# Appendix A. The full CI correlation energy of H₂ in a minimal basis

Two protons A and B are fixed at a distance $R$. In atomic units (bohr, hartree) the nonrelativistic Hamiltonian of the two electrons is

$$H=h(1)+h(2)+\frac1{r_{12}}+\frac1R,\qquad h=-\tfrac12\nabla^2-\frac1{r_A}-\frac1{r_B}.$$

The basis consists of a real, normalised, spherical function $a$ on A and its copy $b$ on B, with a shape that is held fixed as $R$ varies. With $S=\langle a|b\rangle$, the orthonormal orbitals

$$g=\frac{a+b}{\sqrt{2(1+S)}},\qquad u=\frac{a-b}{\sqrt{2(1-S)}} \tag{A1}$$

are even and odd under inversion through the bond midpoint. We write $h_{pq}=\langle p|h|q\rangle$ and

$$(pq|st)=\iint \frac{p(1)q(1)\,s(2)t(2)}{r_{12}}\,d^3r_1\,d^3r_2 ,$$

with $J_{pq}=(pp|qq)$ and $K\equiv K_{gu}=(gu|gu)$. The integral $K$ is positive because it is the Coulomb self-energy of the real, nonzero distribution $gu$.

The reference state is the restricted Hartree–Fock (RHF) determinant with both electrons in $g$. The correlation energy is $E_{\rm corr}=E_{\rm FCI}-E_{\rm RHF}$, where $E_{\rm FCI}$ is the lowest full configuration interaction (CI) eigenvalue with the symmetry of the reference.

## Problem 1. The CI matrix

*Reduce the full CI problem to a two-by-two matrix and find its elements.*

**Solution.** Four spin orbitals give six two-electron determinants. Four of them have one electron in $g$ and one in $u$ and are odd under inversion. Since $H$ commutes with inversion, they do not couple to the reference. The remaining two are even singlets with the spatial factors $\Phi_g=g(1)g(2)$ and $\Phi_u=u(1)u(2)$. Their energies are

$$E_{\rm RHF}=2h_{gg}+J_{gg}+\frac1R,\qquad E_u=2h_{uu}+J_{uu}+\frac1R. \tag{A2}$$

In $\langle\Phi_g|H|\Phi_u\rangle$ the one-electron terms and the nuclear repulsion each contain a factor $\langle g|u\rangle=0$, which leaves $(gu|gu)=K$. Measured from the reference energy, the matrix is

$$\mathbf H-E_{\rm RHF}\mathbf 1=\begin{pmatrix}0&K\\K&2\Delta\end{pmatrix},\qquad 2\Delta=2(h_{uu}-h_{gg})+J_{uu}-J_{gg}. \tag{A3}$$

## Problem 2. The correlation energy

*Diagonalise (A3), and find the behaviour of the lower root for weak and for strong coupling.*

**Solution.** The secular equation is $E(E-2\Delta)=K^2$. Its lower root is

$$\boxed{E_{\rm corr}=\Delta-\sqrt{\Delta^2+K^2}} \tag{A4}$$

For the normalised function $\Psi=\cos\theta\,\Phi_g-\sin\theta\,\Phi_u$, the expectation value of (A3) is $\Delta-\Delta\cos2\theta-K\sin2\theta$. It reaches the minimum (A4) when $(\cos2\theta,\sin2\theta)$ points along $(\Delta,K)$. The occupation of $u$ is then

$$n_u=2\sin^2\theta=1-\frac{\Delta}{\sqrt{\Delta^2+K^2}}. \tag{A5}$$

For weak coupling, $K<\Delta$, the binomial series of the square root converges and gives

$$E_{\rm corr}=-\frac{K^2}{2\Delta}+\frac{K^4}{8\Delta^3}-\dots \tag{A6}$$

For strong coupling we use $K\le\sqrt{\Delta^2+K^2}\le K+|\Delta|$, which gives

$$|E_{\rm corr}+K|\le2|\Delta|. \tag{A7}$$

Thus $E_{\rm corr}$ approaches $-K$ as $\Delta\to0$.

## Problem 3. Orbital energies and second-order perturbation theory

*Express $\Delta$ through the orbital energies, and find the second-order Møller–Plesset energy for $\varepsilon_u>\varepsilon_g$.*

**Solution.** The Fock operator of the reference is $f=h+2\hat J_g-\hat K_g$, where $\hat J_g$ and $\hat K_g$ are the Coulomb and exchange operators of $g$. It commutes with inversion and is therefore diagonal in the basis $g,u$, so the reference is self-consistent. The diagonal elements are

$$\varepsilon_g=h_{gg}+J_{gg},\qquad \varepsilon_u=h_{uu}+2J_{gu}-K. \tag{A8}$$

Eliminating $h_{gg}$ and $h_{uu}$ from (A3) gives

$$\boxed{2\Delta=2(\varepsilon_u-\varepsilon_g)+J_{gg}+J_{uu}-4J_{gu}+2K_{gu}} \tag{A9}$$

Møller–Plesset theory takes $H_0=f(1)+f(2)$, whose eigenvalues for $\Phi_g$ and $\Phi_u$ are $2\varepsilon_g$ and $2\varepsilon_u$. By Problem 1, the perturbation $H-H_0$ couples $\Phi_g$ to $\Phi_u$, with the element $K$, and to no other determinant. The second-order sum has a single term,

$$E^{(2)}=-\frac{K^2}{2(\varepsilon_u-\varepsilon_g)}. \tag{A10}$$

This differs from the leading term of (A6) in its denominator, which lacks the last four terms of (A9).

## Problem 4. Reduction to atomic integrals

*Express the molecular integrals through $S$, $h_{aa}$, $h_{ab}$ and*

$$U=(aa|aa),\quad V=(aa|bb),\quad L=(aa|ab),\quad X=(ab|ab).$$

**Solution.** From (A1),

$$g^2=\frac{a^2+b^2+2ab}{2(1+S)},\qquad u^2=\frac{a^2+b^2-2ab}{2(1-S)},\qquad gu=\frac{a^2-b^2}{2\sqrt{1-S^2}}.$$

The equivalence of the two centres gives $h_{bb}=h_{aa}$, $(bb|bb)=U$ and $(bb|ab)=L$. Expanding the products, we obtain

$$\begin{aligned}
h_{gg}&=\frac{h_{aa}+h_{ab}}{1+S}, & h_{uu}&=\frac{h_{aa}-h_{ab}}{1-S},\\
J_{gg}&=\frac{U+V+4L+2X}{2(1+S)^2}, & J_{uu}&=\frac{U+V-4L+2X}{2(1-S)^2},\\
J_{gu}&=\frac{U+V-2X}{2(1-S^2)}, & K&=\frac{U-V}{2(1-S^2)}.
\end{aligned} \tag{A11}$$

## Problem 5. Integrals over contracted Gaussians

*Evaluate the atomic integrals for the finite sum $a=\sum_i c_i\,e^{-\alpha_i r_A^2}$ with $\alpha_i>0$.*

**Solution.** Define $\sigma_{ij}=\alpha_i+\alpha_j$ and $\mu_{ij}=\alpha_i\alpha_j/\sigma_{ij}$. Take term $i$ on A and term $j$ on a centre at distance $D$. Completing the square shows that their product is a spherical Gaussian of exponent $\sigma_{ij}$ and total charge

$$w_{ij}(D)=c_ic_j\left(\frac{\pi}{\sigma_{ij}}\right)^{3/2}e^{-\mu_{ij}D^2}.$$

For $D=0$ it is centred on A, and normalisation means $\sum_{ij}w_{ij}(0)=1$. For $D=R$ it is centred on the bond axis at the distance $z_{ij}=\alpha_jR/\sigma_{ij}$ from A. The kinetic integral follows by applying $-\tfrac12\nabla^2$ to the overlap $w_{ij}(D)$ as a function of the second centre; it equals $\mu_{ij}(3-2\mu_{ij}D^2)\,w_{ij}(D)$.

By Gauss's law, a unit Gaussian charge of exponent $\sigma$ produces at distance $x$ the potential

$$W(\sigma,x)=\frac{\operatorname{erf}(\sqrt\sigma\,x)}{x}\le W(\sigma,0)=2\sqrt{\sigma/\pi}.$$

The convolution of two Gaussians is a Gaussian whose inverse exponent is the sum of their inverse exponents. Two unit Gaussian charges at distance $x$ therefore interact with the energy $W(\gamma,x)$, where $\gamma=\sigma_{ij}\sigma_{kl}/(\sigma_{ij}+\sigma_{kl})$.

Let $E_{\rm H}$ be the energy of an isolated hydrogen atom in the orbital $a$. Summing over all indices gives

$$\begin{aligned}
S&=\sum w_{ij}(R),\\
E_{\rm H}&=\sum w_{ij}(0)\,[3\mu_{ij}-W(\sigma_{ij},0)],\\
h_{aa}&=E_{\rm H}-\sum w_{ij}(0)\,W(\sigma_{ij},R),\\
h_{ab}&=\sum w_{ij}(R)\,[\mu_{ij}(3-2\mu_{ij}R^2)-W(\sigma_{ij},z_{ij})-W(\sigma_{ij},R-z_{ij})],\\
U&=\sum w_{ij}(0)\,w_{kl}(0)\,W(\gamma,0),\\
V&=\sum w_{ij}(0)\,w_{kl}(0)\,W(\gamma,R),\\
L&=\sum w_{ij}(0)\,w_{kl}(R)\,W(\gamma,z_{kl}),\\
X&=\sum w_{ij}(R)\,w_{kl}(R)\,W(\gamma,|z_{ij}-z_{kl}|).
\end{aligned} \tag{A12}$$

## Problem 6. Dissociation

*Find $E_{\rm corr}$, $E_{\rm FCI}$ and $E^{(2)}$ at large $R$ for the basis of Problem 5.*

**Solution.** Let $\simeq$ denote equality up to terms that fall faster than any power of $R$. Each $w_{ij}(R)$ has a Gaussian factor in $R$ and $W$ is bounded, so $S$, $h_{ab}$, $L$ and $X$ are all $\simeq0$. Since $W(\sigma,R)\simeq1/R$, we also have $V\simeq1/R$ and $h_{aa}\simeq E_{\rm H}-1/R$. Equation (A11) becomes

$$h_{gg}\simeq h_{uu}\simeq E_{\rm H}-\frac1R,\qquad J_{gg}\simeq J_{uu}\simeq J_{gu}\simeq\frac U2+\frac1{2R},\qquad K\simeq\frac U2-\frac1{2R}.$$

Equations (A8) and (A9) then give

$$\varepsilon_u-\varepsilon_g\simeq\frac1R,\qquad 2\Delta\simeq\frac2R-\frac2R=0. \tag{A13}$$

With (A7) and (A2) it follows that

$$E_{\rm corr}\simeq-K\simeq-\frac U2+\frac1{2R},\qquad E_{\rm RHF}\simeq2E_{\rm H}+K,\qquad E_{\rm FCI}\simeq2E_{\rm H}. \tag{A14}$$

Full CI thus dissociates to two hydrogen atoms described in the same basis. In this limit $\theta\to\pi/4$ and $n_u\to1$, and $\Psi$ becomes the covalent function $[a(1)b(2)+b(1)a(2)]/\sqrt2$. The reference keeps half its weight in the ionic products $a(1)a(2)$ and $b(1)b(2)$. These lie $U-1/R$ above $2E_{\rm H}$, which accounts for its excess energy $K$.

Inserting (A13) into (A10) gives

$$E^{(2)}\simeq-\frac R8\left(U-\frac1R\right)^2,\qquad \frac{E^{(2)}}{E_{\rm corr}}\simeq\frac{UR-1}{4}. \tag{A15}$$

The orbital gap closes as $1/R$ while $K$ tends to $U/2$. The second-order energy therefore diverges linearly, with the leading term $-U^2R/8$, whereas $E_{\rm corr}$ tends to the finite value $-U/2$.

## Problem 7. STO-3G H₂ at 10 bohr

*The STO-3G function has three terms, with $\alpha_i=\zeta^2\alpha_i^0$ and $c_i=Nd_i(2\alpha_i/\pi)^{3/4}$, where $N$ normalises $a$. Take the scale factor $\zeta$ = 1.24 and the following data as the definition of the basis.*

| $i$ | $\alpha_i^0$ (bohr⁻²) | $d_i$ |
|---|---|---|
| 1 | 0.109818 | 0.444635 |
| 2 | 0.405771 | 0.535328 |
| 3 | 2.22766 | 0.154329 |

*Compute the correlation energy at $R$ = 10 bohr. Compare it with its limiting forms, with the second-order energy, and with the results at $R$ = 1.4 bohr.*

**Solution.** The one-centre sums in (A12) give $E_{\rm H}$ = -0.46658 hartree and $U$ = 0.77461 hartree. The two-centre sums, inserted into (A11) and then into (A2), (A4), (A5) and (A8)–(A10), give the following values for this basis. Energies are in hartree; $S$ and $n_u$ are pure numbers.

| Quantity | $R$ = 1.4 bohr | $R$ = 10 bohr |
|---|---|---|
| $S$ | 0.65932 | 4.32 × 10⁻⁵ |
| $h_{aa}$ | -1.12041 | -0.56658 |
| $h_{ab}$ | -0.95838 | −6.92 × 10⁻⁵ |
| $V$ | 0.56968 | 0.10000 |
| $L$ | 0.44411 | 8.68 × 10⁻⁶ |
| $X$ | 0.29703 | 8.58 × 10⁻¹⁰ |
| $J_{gg}$ | 0.67459 | 0.43728 |
| $J_{uu}$ | 0.69750 | 0.43732 |
| $J_{gu}$ | 0.66356 | 0.43730 |
| $K$ | 0.18126 | 0.33730 |
| $\varepsilon_u-\varepsilon_g$ | 1.24847 | 0.10011 |
| $\Delta$ | 0.78864 | 1.10 × 10⁻⁴ |
| $E_{\rm RHF}$ | -1.11671 | -0.59597 |
| $E_{\rm corr}$ | -0.02056 | -0.33719 |
| $E_{\rm FCI}$ | -1.13728 | -0.93316 |
| $-K^2/(2\Delta)$ | -0.02083 | −518 |
| $E^{(2)}$ | -0.01316 | -0.56824 |
| $n_u$ | 0.0254 | 0.9997 |

At 1.4 bohr the molecule is bound, with $E_{\rm FCI}$ lying 0.204 hartree below $2E_{\rm H}$. Here $K/\Delta$ = 0.230, so (A6) converges, and its leading term exceeds $E_{\rm corr}$ in magnitude by 1.3 percent. Because $\varepsilon_u-\varepsilon_g>\Delta$, the second-order energy is smaller in magnitude than that term; it amounts to 64 percent of $E_{\rm corr}$.

At 10 bohr, $K/\Delta$ = 3070, which lies outside the range of convergence of (A6). Equation (A4) gives

**$E_{\rm corr}$ = -0.33719 hartree.**

This lies 1.10 × 10⁻⁴ hartree above $-K$, within the bound (A7). The asymptotic form $-U/2+1/(2R)$ of (A14) gives -0.33730 hartree, and the limit for $R\to\infty$ is $-U/2$ = -0.38730 hartree. The total energy $E_{\rm FCI}$ differs from $2E_{\rm H}$ by 1.3 × 10⁻⁸ hartree.

The second-order energy at this distance is 1.685 times $E_{\rm corr}$, compared with the ratio 1.687 from (A15). The sum $E_{\rm RHF}+E^{(2)}$ = -1.16421 hartree therefore falls 0.231 hartree below the full CI energy of the same basis.

Where does weak coupling give way to strong coupling, and on which side does each of the two distances lie? The plot shows the magnitudes of (A4), of the leading term of (A6) and of the limit $-K$, all in units of $\Delta$, against $K/\Delta$; the full result passes from quadratic to linear growth around $K/\Delta=2$, where the two limiting forms cross. At 1.4 bohr the molecule lies on the weak-coupling branch, while at 10 bohr it lies far along the strong-coupling branch, where $-K^2/(2\Delta)$ is 1530 times $E_{\rm corr}$.

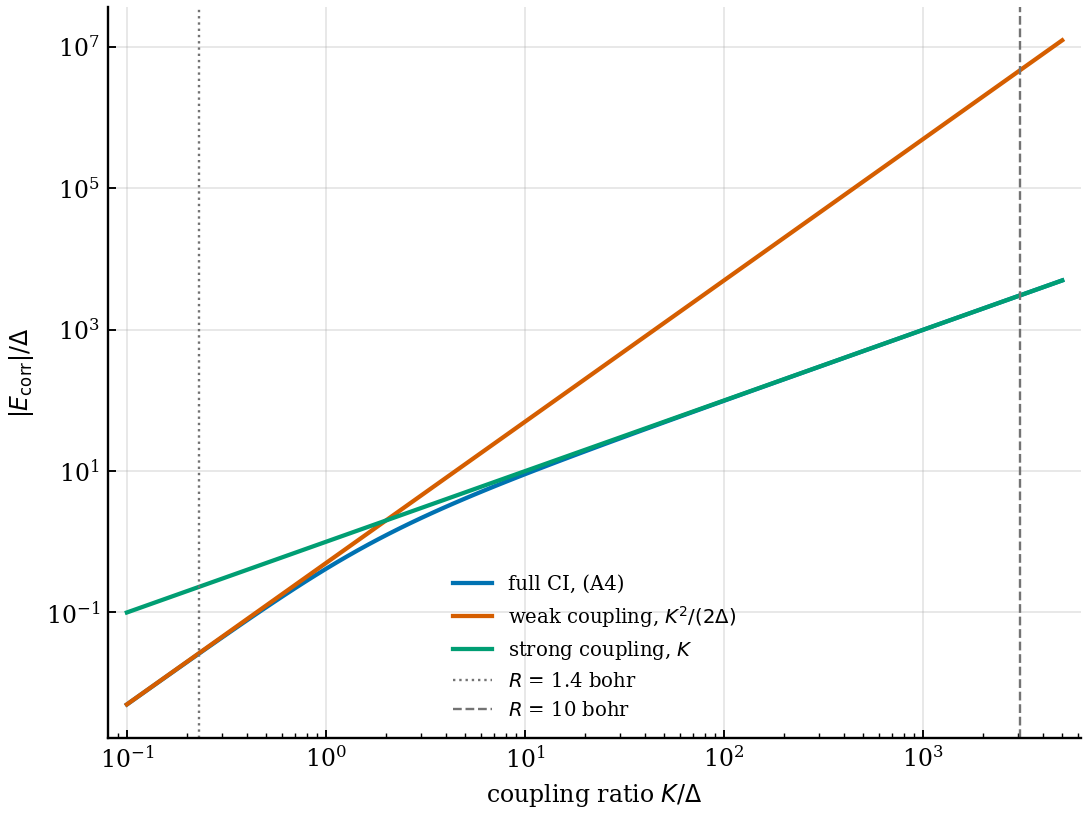

